How the symmetry number of a homonuclear molecule approaches 2

Model and conventions

A diatomic molecule is modelled as a rigid rotor with two identical nuclei, each of mass m and spin I, a distance r apart. Its moment of inertia is mr²/2, so its energy levels are

E_J = k_B θ J(J+1), with θ = ħ²/(m r² k_B) and J = 0, 1, 2, …

Here k_B is the Boltzmann constant and θ is the rotational temperature. Level J has 2J+1 orientation states, the spherical harmonics Y_JM.

We make three further assumptions. The electronic and vibrational state is fixed, nondegenerate and unchanged by exchange of the nuclei. The energy does not depend on the nuclear spins. All allowed states, of even and of odd J, are in equilibrium with one another at the temperature T.

We abbreviate x = θ/T, n = 2I+1 and ε = (−1)^(2I). By the spin-statistics theorem, exchanging the nuclei multiplies the total wavefunction by ε, which is +1 for bosons (integer I) and −1 for fermions (half-integer I).

Let q_even and q_odd be the sums of (2J+1) exp[−xJ(J+1)] over even and over odd J. Their sum and their difference are

q_rot = q_even + q_odd = Σ (2J+1) exp[−xJ(J+1)],
D = q_even − q_odd = Σ (−1)^J (2J+1) exp[−xJ(J+1)],   (1)

with J running from 0 to ∞. Two distinguishable nuclei would have the partition function n² q_rot for rotation and spin together. If q is the partition function with identical nuclei, the effective symmetry number is defined as σ = n² q_rot/q.

Problem 1. Separate the exchange term

Count the spin states that go with even and with odd J. Express q and σ through q_rot and D.

Solution. Exchanging the nuclei reverses the molecular axis, which multiplies Y_JM by (−1)^J. It also swaps the two spin labels.

Of the n² spin product states |a,b⟩, the n states with a = b are symmetric under the swap. The others form n(n−1)/2 pairs |a,b⟩ and |b,a⟩, and each pair gives one symmetric and one antisymmetric combination. In total there are n(n+1)/2 symmetric and n(n−1)/2 antisymmetric spin states.

The rotational sign times the spin sign must equal ε. Even J therefore goes with n(n+ε)/2 spin states and odd J with n(n−ε)/2. Hence

q = ½ n(n+ε) q_even + ½ n(n−ε) q_odd = ½ n² q_rot + ½ εnD.   (2)

The first term on the right is half the result for distinguishable nuclei. The second is the exchange term. Calling the ratio of the second to the first δ, we have

δ = εD/(n q_rot), q = ½ n² q_rot (1+δ), σ = 2/(1+δ).   (3)

The free energy per molecule, −k_B T ln q, thus contains an exchange part −k_B T ln(1+δ).

As T → 0, both q_rot and D tend to their J = 0 term, which is 1, and σ tends to 2n/(n+ε). To find σ at high temperature we need both sums at small x.

Problem 2. Expand the full sum

Find q_rot for small x, through the term of first order in x.

Solution. Put f(u) = (2u+1) exp[−xu(u+1)]. This function is smooth and decays at infinity together with its derivatives, so the Euler–Maclaurin formula applies:

q_rot = ∫ f(u) du + f(0)/2 − f′(0)/12 + f‴(0)/720 + remainder.

The integral runs from 0 to ∞. Since f is the derivative of −exp[−xu(u+1)]/x, the integral equals 1/x. The values at the end point are

f(0) = 1, f′(0) = 2 − x, f‴(0) = −12x + 12x² − x³.

The remainder is bounded by a constant times the integral of the absolute value of the sixth derivative of f. To find its order, write f = exp(x/4) x^(−1/2) · 2s exp(−s²) with s = (u+½)√x. Six derivatives bring a factor x³ and the integration brings another x^(−1/2), so the remainder is of order x².

The constant terms add up to 1/2 − 1/6 = 1/3, and the terms linear in x to x/12 − x/60 = x/15. Therefore

q_rot = 1/x + 1/3 + x/15 + O(x²).   (4)

The corrections to the classical value T/θ are powers of θ/T.

Problem 3. Extend the alternating sum to all integers

Write D as a sum of one smooth function over all half-integers, positive and negative.

Solution. Set u = J + ½. Then J(J+1) = u² − ¼, 2J+1 = 2u and (−1)^J = sin(πu). Term J of D becomes 2 exp(x/4) g(u), where

g(u) = u sin(πu) exp(−xu²).

Both u and sin(πu) are odd functions, so g is even. Twice the sum over the positive half-integers is then the sum over all half-integers:

D = exp(x/4) Σ g(J+½), with J from −∞ to ∞.   (5)

Problem 4. Apply Poisson summation

Transform (5) into a series whose terms fall rapidly when x is small.

Solution. For a smooth function that decays faster than any power, together with its derivatives, Poisson's summation formula reads

Σ g(J+½) = Σ (−1)^k G(k), with G(k) = ∫ g(u) exp(−2πiku) du.

Both sums run over all integers, and the integrals in this problem run over the whole real line. The factor (−1)^k comes from the shift of the sampling points by ½.

To find G, start from the Gaussian integral

∫ cos(bu) exp(−xu²) du = √(π/x) exp[−b²/(4x)].

Differentiating with respect to b and changing the sign gives

S(b) = ∫ u sin(bu) exp(−xu²) du = [b/(2x)] √(π/x) exp[−b²/(4x)].   (6)

Because g is even, exp(−2πiku) may be replaced by cos(2πku) in G. The product sin(πu) cos(2πku) is half the sum of sin[(1+2k)πu] and sin[(1−2k)πu], so

G(k) = ½ S((1+2k)π) + ½ S((1−2k)π).

The substitution k → −k shows that the two halves contribute equally to the Poisson sum, which becomes Σ (−1)^k S((2k+1)π). Since S is odd, the terms k and −1−k of this sum are equal. We may keep the terms with k ≥ 0 and double them. By (6),

2 S((2k+1)π) = (2k+1) (π/x)^(3/2) exp[−π²(2k+1)²/(4x)].

Finally we use (2k+1)² = 1 + 4k(k+1) and take out the k = 0 term as a common factor. For every x > 0,

D = D₀ Σ (−1)^k (2k+1) exp[−π²k(k+1)/x], with k from 0 to ∞,   (7)

where

D₀ = π^(3/2) (T/θ)^(3/2) exp[θ/(4T)] exp[−π²T/(4θ)].   (8)

The series in (7) is the series for D in (1) with x replaced by π²/x. Raising the temperature makes the terms of (1) fall more slowly and those of (7) fall faster.

Problem 5. Bound the error of the leading term

How far can D differ from D₀?

Solution. Written out, (7) is

D/D₀ = 1 − 3 exp(−2π²/x) + 5 exp(−6π²/x) − …

The magnitude of term k+1 divided by that of term k is

[(2k+3)/(2k+1)] exp[−2π²(k+1)/x].

This ratio is largest at k = 0, where it equals 3 exp(−2π²/x). The terms therefore decrease from the start if T/θ > (ln 3)/(2π²) = 0.0557. The sum of an alternating series with terms decreasing to zero lies between any two successive partial sums. In this temperature range D is thus positive, and

0 < 1 − D/D₀ < 3 exp(−2π²T/θ).   (9)

At T = θ the upper bound is 8.0 × 10⁻⁹, and it falls further as T rises.

Problem 6. Find the approach to σ = 2

Show that q_even and q_odd each equal q_rot/2 to all orders in θ/T. Then find how δ vanishes at high temperature.

Solution. From (1),

q_even = ½ q_rot + ½ D, q_odd = ½ q_rot − ½ D.

By (9), each sum differs from q_rot/2 by less than D₀/2. For any fixed power p, the ratio D₀/x^p tends to zero as x → 0, because exp[−π²/(4x)] falls faster than any power of x. So D contributes nothing to any coefficient of an expansion in powers of x. The two parity sums have the same expansion to all orders, and by (4) it begins

1/(2x) + 1/6 + x/30 + …

Inserting D ≈ D₀ in (2) gives the partition function with its leading exchange term:

q ≈ ½ (2I+1)² q_rot + ½ ε (2I+1) π^(3/2) (T/θ)^(3/2) exp[θ/(4T)] exp[−π²T/(4θ)].   (10)

The error of (10), as a fraction of its last term, is bounded by (9).

To find δ, define the temperature scale T₀ = 4θ/π² and the variable y = T/T₀ = π²/(4x). Dividing (8) by (4) produces the factor π^(3/2) x^(−1/2) = 2√(πy), the exponential exp(−y), and the quotient

exp(x/4)/[1 + x/3 + O(x²)] = 1 − x/12 + O(x²).

With (3), the result is

δ = (2ε/n) √(πy) exp(−y) [1 − x/12 + O(x²)].   (11)

Since σ − 2 = −2δ/(1+δ), the symmetry number approaches 2 exponentially, on the temperature scale T₀. The sign of δ is that of ε, so σ comes from below for bosons and from above for fermions. The nuclear spin sets the sign and the prefactor, while the moment of inertia sets the exponent.

How warm must the molecule be before σ is close to 2? The plot shows σ from (3) and the direct sums (1) against T/θ, for the nuclear spins I = 0, 1/2, 1 and 3/2. Each curve starts at its low-temperature value 2n/(n+ε), the boson curves rise and the fermion curves fall, and by T = 3θ all four lie within one percent of 2.

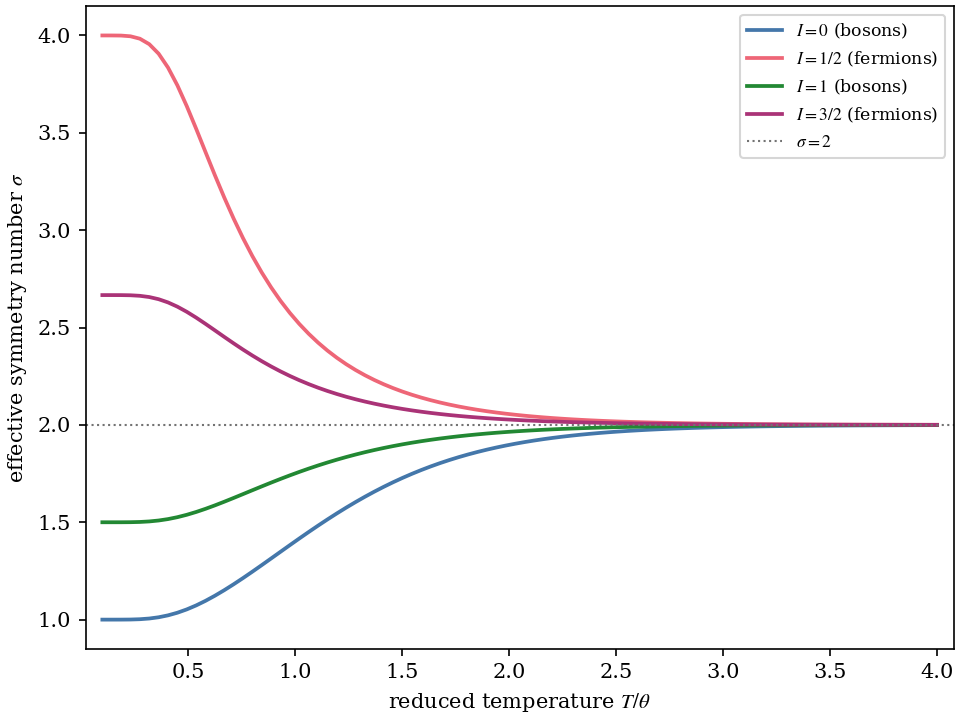

Problem 7. Apply the result to a model of ¹⁴N₂

Model the nitrogen molecule with m = 14 amu, an assumed bond length r = 110 pm, an assumed nuclear spin I = 1 and the assumptions stated at the start. All numbers below belong to this model. Between 3 K and 10 K, compare D with D₀, and find δ, σ and the ratio of the populations of even and odd J.

Solution. The rotational temperature is θ = 2.864 K, and T₀ = 1.161 K. With n = 3 and ε = +1, even J has 6 spin states and odd J has 3. Equations (2) and (3) become

q = 6 q_even + 3 q_odd = (9/2) q_rot + (3/2) D, δ = D/(3 q_rot).

The population ratio is

N_even/N_odd = 6 q_even/(3 q_odd) = 2(1+3δ)/(1−3δ),

which tends to the ratio of the spin weights, 2, as δ vanishes.

In the table, q_rot and D are the direct sums (1), carried to J = 30, and D₀ comes from (8). The last three columns follow from the direct sums.

T (K) | q_rot | D | D₀ | δ | σ | N_even/N_odd
3 | 1.461 | 0.5715 | 0.5715 | 0.130 | 1.7693 | 4.570
4 | 1.786 | 0.3502 | 0.3502 | 0.0654 | 1.8773 | 2.976
5 | 2.123 | 0.1995 | 0.1995 | 0.0313 | 1.9392 | 2.415
6 | 2.464 | 0.1082 | 0.1082 | 0.0146 | 1.9712 | 2.184
8 | 3.153 | 0.02885 | 0.02885 | 0.00305 | 1.9939 | 2.037
10 | 3.846 | 0.007069 | 0.007069 | 6.13 × 10⁻⁴ | 1.9988 | 2.007

The bound (9) is largest at the lowest temperature, where it is 3.1 × 10⁻⁹. The single term D₀ therefore gives D to this relative accuracy or better over the whole range.

At 3 K the exchange term raises q above (9/2) q_rot by 13.0 percent and lowers the free energy by 0.0317 meV per molecule. At 10 K the parity sums are q_even = 1.9264 and q_odd = 1.9193, and the exchange term raises q by 0.0613 percent.

At that same temperature q_rot still exceeds its classical value T/θ by 10.1 percent, because of the power terms in (4). This correction is more than a hundred times the exchange correction.

Problem 8. Find the temperature for a given tolerance

For the same model, at what temperature does the exchange correction δ fall to η = 0.01, and at what temperature to η = 0.001?

Solution. Keep the leading factor of (11), set it equal to η and take logarithms. With n = 3 and ε = +1,

y = ln[2√π/(3η)] + ½ ln y.

The function √y exp(−y) decreases steadily for y > ½, so each tolerance has one solution on this branch. The temperature follows from T = T₀y. For comparison, the last column solves D/(3 q_rot) = η with the direct sums.

η | y | T from the leading factor (K) | T from the direct sums (K)
0.01 | 5.64 | 6.54 | 6.49
0.001 | 8.12 | 9.43 | 9.39

The estimates lie above the direct values, in agreement with the negative sign of the omitted term −x/12 in (11).

Let y₁ and y₂ be the two solutions. Subtracting their equations gives the temperature step for this tenfold reduction of δ:

ΔT = T₀ [ln 10 + ½ ln(y₂/y₁)] = 2.88 K.

By the direct sums, the partition function of the ¹⁴N₂ model exceeds (2I+1)² q_rot/2 by the fraction 0.001 at 9.39 K. Its symmetry number rises from 1.7693 at 3 K to 1.9988 at 10 K.